# Worked problem: phosphate inhibitor on an aluminium film

An aluminium film rests in polishing slurry while the pad is lifted, so the film loses metal by corrosion alone. Phosphate in the slurry blocks part of the anodic reaction (metal dissolution) and part of the cathodic reaction (reduction of a dissolved oxidant). The task is to find what this does to the corrosion current density $i_\text{corr}$, to the mixed potential $E_\text{corr}$ and to the film thickness.

## Problem

The film is a model system. Its parameters are assumed:

| Assumed parameter | Symbol | Value |
|---|---|---|
| Anodic Tafel slope, per decade of current | $\beta_a$ | 80 mV |
| Cathodic Tafel slope, per decade (magnitude) | $\beta_c$ | 120 mV |
| Corrosion current density without phosphate | $i_0$ | 0.5 A/m² |
| Mixed potential without phosphate, against a fixed reference electrode | $E_0$ | −0.7 V |
| Blocked fraction of anodic activity, slurry 1 | $\theta_a$ | 0.9 |
| Blocked fraction of cathodic activity, slurry 1 | $\theta_c$ | 0.5 |
| Electrons released per dissolved atom | $z$ | 3 |
| Molar volume of the film | $V_m$ | 10 cm³/mol |

The dwell in the slurry lasts $t=$ 300 s.

**(a)** Derive $i_\text{corr}$ and $E_\text{corr}$ for the inhibited film and evaluate them for slurry 1.

**(b)** Compare three inhibitors that block the fraction 0.9 of the anodic activity alone, of the cathodic activity alone, and of both.

**(c)** Find the mean thickness loss during the dwell with and without phosphate, and the depth lost at the sites that slurry 1 leaves open to dissolution.

**(d)** Slurry 2 has another phosphate content. Readings made up for this exercise are $i_\text{corr}=$ 0.1 A/m² and a mixed potential 20 mV above $E_0$. Find both blocked fractions.

## Premises and conventions

- The film touches no other metal and carries no external current. One potential $E$ holds over its whole surface.
- Both partial current densities, $i_a$ and $i_c$, are positive magnitudes per total film area.
- Each reaction follows its Tafel line. Back reactions, transport limits and ohmic drops are left out of the model.
- Phosphate multiplies the two partial currents by the open fractions $f_a=1-\theta_a$ and $f_c=1-\theta_c$, with $0\le\theta_a,\theta_c<1$. These fractions depend on neither potential nor time, and the Tafel slopes stay the same.
- The derivation uses slopes per factor $e$ of current, $b_a$ and $b_c$. They are related to the decade slopes by $\beta=b\ln 10$.

## Solution

### (a) Current and potential

**Step 1: write the partial currents.** With constants $K_a$ and $K_c$ that contain the kinetics and the choice of reference electrode,

$$i_a=f_aK_a\,e^{E/b_a},\qquad i_c=f_cK_c\,e^{-E/b_c}.$$

**Step 2: remove the constants.** Without phosphate, $f_a=f_c=1$, and the two currents are equal at $E_0$:

$$K_a\,e^{E_0/b_a}=K_c\,e^{-E_0/b_c}=i_0.$$

With the shift $\Delta=E-E_0$, the partial currents become

$$i_a=f_a\,i_0\,e^{\Delta/b_a},\qquad i_c=f_c\,i_0\,e^{-\Delta/b_c}.$$

**Step 3: balance the charge.** Zero external current requires $i_a=i_c$ at the new mixed potential. Hence

$$f_a\,e^{\Delta/b_a}=f_c\,e^{-\Delta/b_c}.$$

The left side rises with $\Delta$ and the right side falls, so there is a single solution. Taking logarithms gives

$$\Delta\left(\frac1{b_a}+\frac1{b_c}\right)=\ln\frac{f_c}{f_a},$$

and therefore

$$\boxed{\;E_\text{corr}-E_0=\frac{b_ab_c}{b_a+b_c}\,\ln\frac{1-\theta_c}{1-\theta_a}\;}$$

**Step 4: insert the shift in the anodic line.** Since $\Delta/b_a=\dfrac{b_c}{b_a+b_c}\ln\dfrac{f_c}{f_a}$,

$$i_\text{corr}=i_0\,f_a\left(\frac{f_c}{f_a}\right)^{b_c/(b_a+b_c)}.$$

The total exponent of $f_a$ is $1-b_c/(b_a+b_c)=b_a/(b_a+b_c)$, so

$$\boxed{\;\frac{i_\text{corr}}{i_0}=(1-\theta_a)^{w_a}(1-\theta_c)^{w_c},\qquad w_a=\frac{b_a}{b_a+b_c},\quad w_c=\frac{b_c}{b_a+b_c}\;}$$

**Step 5: change to decade slopes.** The factor $\ln 10$ cancels in $w_a$ and $w_c$. In the shift it turns the natural logarithm into a decimal one:

$$\Delta=\frac{\beta_a\beta_c}{\beta_a+\beta_c}\,\log_{10}\frac{f_c}{f_a}.$$

Decade slopes thus go with $\log_{10}$, and slopes per factor $e$ go with $\ln$. Combining decade slopes with $\ln$ would make the shift too large by the factor $\ln 10$.

**Step 6: put in the numbers.** The weights are

$$w_a=\frac{80\ \text{mV}}{80\ \text{mV}+120\ \text{mV}}=0.40,\qquad w_c=1-w_a=0.60.$$

The open fractions are $f_a=0.10$ and $f_c=0.50$. The shift is

$$\Delta=\frac{(80\ \text{mV})(120\ \text{mV})}{80\ \text{mV}+120\ \text{mV}}\,\log_{10}\frac{0.50}{0.10}=48\ \text{mV}\times0.699=33.6\ \text{mV},$$

which puts the mixed potential at $E_\text{corr}=$ −0.666 V. The current density is

$$i_\text{corr}=(0.5\ \text{A/m}^2)\,(0.10)^{0.40}\,(0.50)^{0.60}=0.131\ \text{A/m}^2,$$

or 0.263 of the value without phosphate.

**Check by back-substitution.** At the new potential the two Tafel lines give

$$i_a=f_ai_0\,10^{\Delta/\beta_a}=0.131\ \text{A/m}^2,\qquad i_c=f_ci_0\,10^{-\Delta/\beta_c}=0.131\ \text{A/m}^2.$$

The charge balances.

At the old potential $E_0$, the blocked anodic reaction would deliver $f_ai_0=$ 0.0500 A/m². The actual corrosion current is larger, because the potential has risen and drives the open anodic sites harder.

### (b) Which reaction to block

Let $f=1-\theta$ be the open fraction of the blocked reaction, with $\theta=$ 0.9. The boxed results give:

| Blocked reaction | $i_\text{corr}/i_0$ | Value | Shift of $E_\text{corr}$ |
|---|---|---|---|
| Anodic alone | $f^{w_a}$ | 0.398 | +48 mV |
| Cathodic alone | $f^{w_c}$ | 0.251 | −48 mV |
| Both | $f$ | 0.100 | 0 mV |

Because $f<1$, the larger exponent leaves the smaller current. A given blocked fraction therefore cuts corrosion more when it acts on the reaction with the larger Tafel slope. In this model that is the cathodic reaction.

The reason lies in the response to the shift. Blocking the cathodic reaction first multiplies its current by $f$. The potential then falls, which raises the cathodic current again by $f^{-w_a}$. The larger $b_c$ is compared with $b_a$, the smaller $w_a$ becomes, and the less of the lost current is recovered.

The sign of the shift shows which reaction is blocked more: it is positive for $\theta_a>\theta_c$ and negative for $\theta_a<\theta_c$. A zero shift means $\theta_a=\theta_c$, and it is compatible with any degree of blocking. The shift alone therefore does not measure protection.

### (c) Thickness loss

Suppose that all anodic charge dissolves metal and that the products leave the surface. In the time $t$, the charge $i_\text{corr}t$ per area removes $i_\text{corr}t/(zF)$ moles per area, where $F$ is the Faraday constant. The mean thickness loss is

$$h=\frac{V_m\,i_\text{corr}\,t}{zF}.$$

The units are $(\text{m}^3/\text{mol})(\text{A/m}^2)(\text{s})/(\text{C/mol})=\text{m}$, since $1\ \text{A s}=1\ \text{C}$.

Without phosphate,

$$h_0=\frac{(10\ \text{cm}^3/\text{mol})(0.5\ \text{A/m}^2)(300\ \text{s})}{3\,F}=5.18\ \text{nm}.$$

With slurry 1, the mean loss is $h_0\,i_\text{corr}/i_0=$ 1.36 nm.

For the open sites, two more premises are needed. First, $\theta_a$ is the area fraction on which dissolution has stopped, and these areas stay in place during the dwell. Second, the remaining area dissolves uniformly and straight down, as does the whole film without phosphate. The current then passes through the fraction $f_a$ of the surface, and the local current density is

$$i_\text{open}=\frac{i_\text{corr}}{f_a}=i_0\,e^{\Delta/b_a}=i_0\left(\frac{f_c}{f_a}\right)^{w_c}.$$

The depth lost there is

$$h_\text{open}=\frac{h}{f_a}=\frac{1.36\ \text{nm}}{0.10}=13.6\ \text{nm},$$

which is 2.63 times the loss without phosphate. Slurry 1 lowers the mean loss and deepens the local attack.

The formula for $i_\text{open}$ also gives the remedy. Local attack is no faster than on the uninhibited film if $f_c\le f_a$, that is, if $\theta_c\ge\theta_a$. With $\theta_a$ kept at 0.9, the cathodic blocked fraction must rise from 0.5 to at least 0.9. In terms of the potential, the condition reads $\Delta\le0$.

The cathodic blocked fraction $\theta_c$ is varied in the figure, which shows the mean loss and the depth at the open sites for $\theta_a=$ 0.9 and a dwell of 300 s. Both fall as $\theta_c$ rises, but only the mean loss lies below the loss without phosphate over the whole range. The depth at the open sites comes down to that level at $\theta_c=\theta_a$.

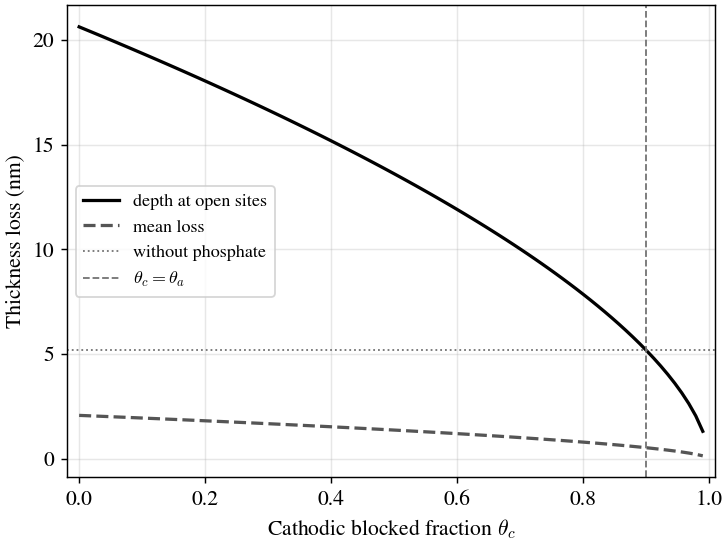

### (d) Blocked fractions from two readings

Slurry 2 is taken to have the same $i_0$, $E_0$ and Tafel slopes before phosphate is added. At its mixed potential, each partial current equals the measured $i_\text{corr}$. Solving the two lines of Step 2 for the open fractions gives

$$f_a=\frac{i_\text{corr}}{i_0}\,10^{-\Delta/\beta_a},\qquad f_c=\frac{i_\text{corr}}{i_0}\,10^{+\Delta/\beta_c}.$$

With the readings,

$$f_a=\frac{0.1\ \text{A/m}^2}{0.5\ \text{A/m}^2}\,10^{-(20\ \text{mV})/(80\ \text{mV})}=0.112,$$

$$f_c=\frac{0.1\ \text{A/m}^2}{0.5\ \text{A/m}^2}\,10^{+(20\ \text{mV})/(120\ \text{mV})}=0.294.$$

The blocked fractions are $\theta_a=$ 0.888 and $\theta_c=$ 0.706. Both lie between 0 and 1, as the model requires.

The inhibition efficiency $\eta=1-i_\text{corr}/i_0=$ 0.800 equals neither of them. Since $w_a+w_c=1$, the ratio $i_\text{corr}/i_0$ is a weighted geometric mean of $f_a$ and $f_c$, so $\eta$ lies between $\theta_c$ and $\theta_a$. The current reading fixes this mean, the potential reading fixes the ratio $f_c/f_a$, and the two together determine both fractions.

## Answers

| Quantity | Result for the model film |
|---|---|
| (a) $i_\text{corr}$, slurry 1 | 0.131 A/m² |
| (a) $E_\text{corr}$, slurry 1 | −0.666 V, a shift of +33.6 mV |
| (b) Most effective single-sided blocking | Cathodic, $i_\text{corr}/i_0=$ 0.251 |
| (c) Mean loss without and with phosphate | 5.18 nm and 1.36 nm |
| (c) Depth lost at open sites | 13.6 nm |
| (d) $\theta_a$ and $\theta_c$, slurry 2 | 0.888 and 0.706 |